Student: You say antimony on the growth surface can raise the band gap of GaInP. Which quantity are you predicting?

Lecturer: The difference between two films of one composition, grown at one temperature, one with Sb in the vapour and one without. Their gaps are compared at one measurement temperature. The cations order on alternate {111} planes, A and B, with Ga fractions x + S/2 and x − S/2. So S = x_A − x_B is the order parameter. It equals S0 without Sb. The gap of the model alloy is

E(S) = E(0) − ΔE S², with ΔE > 0.

Let r = a_Sb/a_P be the ratio of vapour activities, and K the constant of the exchange

Sb(vapour) + P(site) ⇌ Sb(site) + P(vapour).

One vapour unit of each kind fills one site. The claim is

S = S0/(1 + K r),
E(S) − E(S0) = ΔE S0² [1 − 1/(1 + K r)²].

Student: Adding Sb to the crystal would change the gap too. How do you separate that from the order?

Lecturer: By a premise: Sb stays on the surface and none is buried. It then acts on the gap through S alone.

Student: I don't want one argument told twice. Can you reach the claim by two methods?

Lecturer: Yes. The first uses equilibrium statistics and a symmetry of the crystal. The second uses rates and quantum-mechanical level repulsion.

ROUTE 1: PARTITION FUNCTION AND SYMMETRY

Lecturer: Take M equivalent surface sites, each holding P or Sb, with no interaction between sites. A site in contact with the vapour has statistical weight g_P a_P if it holds P and g_Sb a_Sb if it holds Sb. The factors g contain the binding energy, the site vibrations and the standard chemical potential of the vapour species.

Student: Where does K enter?

Lecturer: As the ratio K = g_Sb/g_P. Divide both weights by g_P a_P. They become 1 for P and K r for Sb. There are M!/[n!(M − n)!] ways to place n Sb units, so the partition function is

Ξ = Σₙ M!/[n!(M − n)!] (K r)ⁿ = (1 + K r)^M.

The mean number of Sb units follows from a derivative with respect to ln(K r):

⟨n⟩ = K r dlnΞ/d(K r) = M K r/(1 + K r).

The Sb coverage is therefore θ = K r/(1 + K r), and the P coverage is

p = 1 − θ = 1/(1 + K r).

Student: That's a coverage. You still owe me an order parameter.

Lecturer: Each surface site steers the small group of cations that is incorporated beside it. Under P, the group acquires a mean A–B composition difference S0. Under Sb, the difference is zero. Since S is a composition difference, it averages linearly over groups of equal size:

S = p S0 + (1 − p) × 0 = S0/(1 + K r).

Student: Couldn't the ordered regions cancel one another? One could have its Ga-rich planes where the next has its In-rich planes.

Lecturer: They could, so I need another premise: all ordered groups share one registry. Their contributions then have the same sign.

Student: Now the gap. Why S² rather than S?

Lecturer: Change S to −S. Planes A and B exchange compositions. That is the same crystal moved by a lattice vector of the disordered alloy that leads from an A plane to the next B plane, and a translation doesn't change the gap. Hence E(S) = E(−S). If E is smooth at S = 0, its expansion has no odd terms:

E(S) = E(0) − ΔE S² + terms in S⁴ and higher.

I keep the quadratic term. Symmetry fixes its form, while the sign of ΔE remains a premise of this route.

Student: You've put the average S into the formula. Why not calculate the gap of each region and average the gaps?

Lecturer: Here the word "coherent" does its work. I assume that the band-edge state extends over many groups and responds to their mean order. The average comes first and the square second:

E(S) − E(S0) = ΔE (S0² − S²)
= ΔE S0² (1 − p²)
= ΔE S0² [1 − 1/(1 + K r)²].

That completes the first route.

Student: So if half the surface is covered by Sb, the gap recovers half of what order took away?

Lecturer: Put K r = 1. Then p = 1/2, S = S0/2, and the remaining lowering is one quarter of its initial value. Three quarters has been recovered.

ROUTE 2: EXCHANGE RATES AND LEVEL REPULSION

Student: The partition function describes equilibrium. A growing surface is being buried. Start from that.

Lecturer: Let k_in be the rate constant for Sb replacing P, and k_out the one for Sb leaving while P takes its site. The coverage obeys

dθ/dt = k_in a_Sb (1 − θ) − k_out a_P θ.

Write λ = k_in a_Sb + k_out a_P. The solution is

θ(t) = θ∞ + [θ(0) − θ∞] exp(−λt), with θ∞ = k_in a_Sb/λ.

Divide the numerator and denominator of θ∞ by k_out a_P, and set K = k_in/k_out:

θ∞ = K r/(1 + K r).

Student: A layer doesn't have infinite time.

Lecturer: Let τ be the time before burial. The initial departure from θ∞ has then shrunk by the factor exp(−λτ). I take the limit λτ ≫ 1, so the site is buried with probability p = 1/(1 + K r) of having been P-covered when its cations were placed.

Student: You'll now average S and quote the symmetry again?

Lecturer: No, I'll calculate the energy from the site pattern. Alternating planes double the crystal period along the ordering direction. The resulting potential couples the conduction-band edge to a higher state, which lies an energy D above it. I hold the valence edge fixed and keep these two conduction states.

Suppose the edge state covers N groups with equal weight. Group i has order sᵢ, equal to S0 if its site was P-covered and to 0 if it was Sb-covered. The groups add to the coupling in phase:

V = (v/N) Σᵢ sᵢ,

where v is the coupling at sᵢ = 1 for every group. With the energy zero at the uncoupled edge, the two-state matrix has rows (0, V) and (V, D). Its eigenvalues obey

ε² − Dε − V² = 0.

The lower one is

ε = D/2 − √(D²/4 + V²) = −V²/D + V⁴/D³ − …

For |V| ≪ D, I keep the first term. The conduction edge, and with it the gap, falls by V²/D.

Student: So the sign comes out this time?

Lecturer: It does. The upper state pushes the lower one down because D is positive. With every sᵢ = S, the lowering is v²S²/D, which identifies ΔE = v²/D.

Student: But V depends on a random pattern. The mean of V² needn't equal the square of the mean of V.

Lecturer: So we calculate the mean of V² itself:

⟨V²⟩ = (v²/N²) Σᵢ Σⱼ ⟨sᵢ sⱼ⟩.

There are N terms with i = j. Each gives S0² p, since one site must have been P-covered. There are N(N − 1) terms with i ≠ j. Each gives S0² p², since two independent sites must both have been P-covered. Adding them,

⟨V²⟩ = v² S0² [p² + p(1 − p)/N].

Without Sb, p = 1 and V² = v² S0². The mean gap rise is the difference between the two lowerings:

rise = ΔE S0² [1 − p² − p(1 − p)/N].

Now let N → ∞ and insert p = 1/(1 + K r):

rise = ΔE S0² [1 − 1/(1 + K r)²].

The mean order follows from the same pattern: ⟨sᵢ⟩ = p S0 = S0/(1 + K r). Both parts of the claim are recovered.

Student: Can I read the bracket without algebra?

Lecturer: Draw two independent sites. The chance that both were P-covered is p². The bracket, 1 − p², is the chance that at least one was Sb-covered. The lowering depends on pairs of ordered groups, and one Sb-covered member removes the pair's contribution.

Student: And what if the electron sees one group at a time?

Lecturer: Set N = 1. The rise becomes

ΔE S0² (1 − p) = ΔE S0² K r/(1 + K r).

This is the average of separate gaps that you proposed earlier. The coherent rise is larger by the factor (1 − p²)/(1 − p) = 1 + p. For K r → 0 that factor tends to 2, and for K r → ∞ it tends to 1.

GROWTH AT 700 °C

Student: You haven't used the temperature. What changes when Sb desorbs more readily?

Lecturer: K changes. Give each rate constant an Arrhenius form with a constant prefactor. Let the activation energy of k_out exceed that of k_in by q, per mole. Then K = k_in/k_out varies as exp(q/RT), where R is the gas constant, and between a reference temperature T₀ and T

K(T) = K(T₀) exp[(q/R)(1/T − 1/T₀)].

For q > 0 and T > T₀ the exponent is negative. Heating speeds up the loss of Sb more than its arrival, so K falls.

Student: Put numbers in.

Lecturer: These are model numbers, not properties of a measured film. I assume K = 300 at 620 °C and q = 100 kJ/mol. I also assume S0 = 0.5 at both temperatures, to isolate the change in K, and ΔE = 400 meV. The vapour ratio is set to r = 0.01.

At 620 °C:
K r = 3
S = 0.125
gap rise = 93.8 meV

At 700 °C:
K = 99.2
K r = 0.992
S = 0.251
gap rise = 74.8 meV

The hotter surface keeps less Sb, the film keeps more order, and the gap rises less.

Student: Is that a general trend, or did you choose convenient numbers?

Lecturer: Differentiate the bracket with respect to K at fixed r:

d/dK [1 − 1/(1 + K r)²] = 2r/(1 + K r)³.

This is positive for r > 0. At fixed S0, ΔE and r, a smaller K therefore gives a smaller rise.

Student: Can I compensate by feeding more Sb?

Lecturer: The formula contains K and r as a product. To keep the product unchanged, multiply r by K(T₀)/K(T). In this model, r must go from 0.01 to 0.0303. The gap rise then returns to 93.8 meV at 700 °C.

Student: And if S0 changes with temperature as well?

Lecturer: Use the S0 that belongs to the Sb-free film at the new temperature. Matching K r restores the ratio S/S0. It restores the rise in meV if ΔE S0² is also unchanged.

Student: How much do the average over separate gaps and a finite N change the 700 °C result?

Lecturer: Averaging separate gaps gives a rise of 49.8 meV, against 74.8 meV for the coherent average. For the finite-size term, assume N = 1000 independent groups. It lowers the coherent rise by 0.0250 meV.

The gap rise is plotted against the vapour ratio r for N → ∞ at 620 °C and 700 °C, and for separate gaps at 700 °C, with S0 = 0.5 and ΔE = 400 meV held fixed. Heating shifts the coherent curve to larger r without changing its shape on the logarithmic axis. At 700 °C the curve for separate gaps lies below the coherent one, and all three approach the same limit, ΔE S0², when Sb is plentiful.

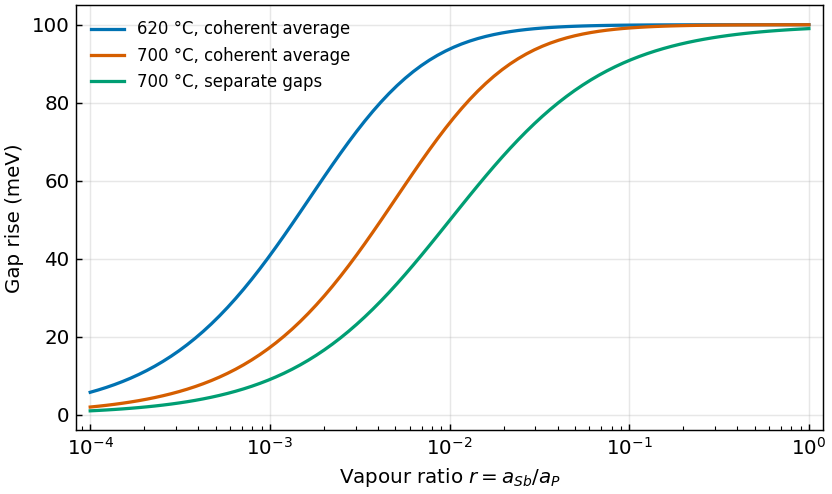

WHAT EACH ROUTE ASSUMES

Student: Then list what I have to accept. Start with what both routes share.

Lecturer: Both need these premises:

• Every surface site holds either P or Sb, and the sites are equivalent and independent.
• A P-covered site gives its cation group the order S0, whatever covers its neighbours. An Sb-covered site gives zero order.
• All ordered groups share one registry.
• No Sb is buried, and the alloy composition is the same with and without Sb.
• K, r, S0 and ΔE are constant through the film.

Student: And Route 1 by itself?

Lecturer: It adds these:

• The surface is in exchange equilibrium with the vapour while the cations are placed.
• The gap is a smooth function of the mean order S, and terms beyond S² are dropped.
• ΔE is positive.

It needs no rate constants and no particular pair of electronic states.

Student: Route 2?

Lecturer: It replaces those with the following:

• Exchange follows the two first-order rates, and λτ ≫ 1 before burial.
• The valence edge is fixed, and the conduction edge couples to one higher state with |V| ≪ D.
• The edge state covers N groups with equal weight, their coverages are independent, and N → ∞.

It needs neither an equilibrium partition function nor an assumed sign of the gap shift.

Student: An irregular pattern of sᵢ could also couple the edge to other states. Did you include them?

Lecturer: No. Keeping one higher state leaves those couplings out. That is how Route 2 expresses the coherent average. Route 1 expresses it by making the gap depend on the mean S.

Student: So if I reject coherent averaging, I lose the squared denominator in both routes?

Lecturer: You lose the derivation of it. The coverage law and S = S0/(1 + K r) remain, because neither uses the electronic state. If you then average separate gaps instead, the bracket becomes K r/(1 + K r).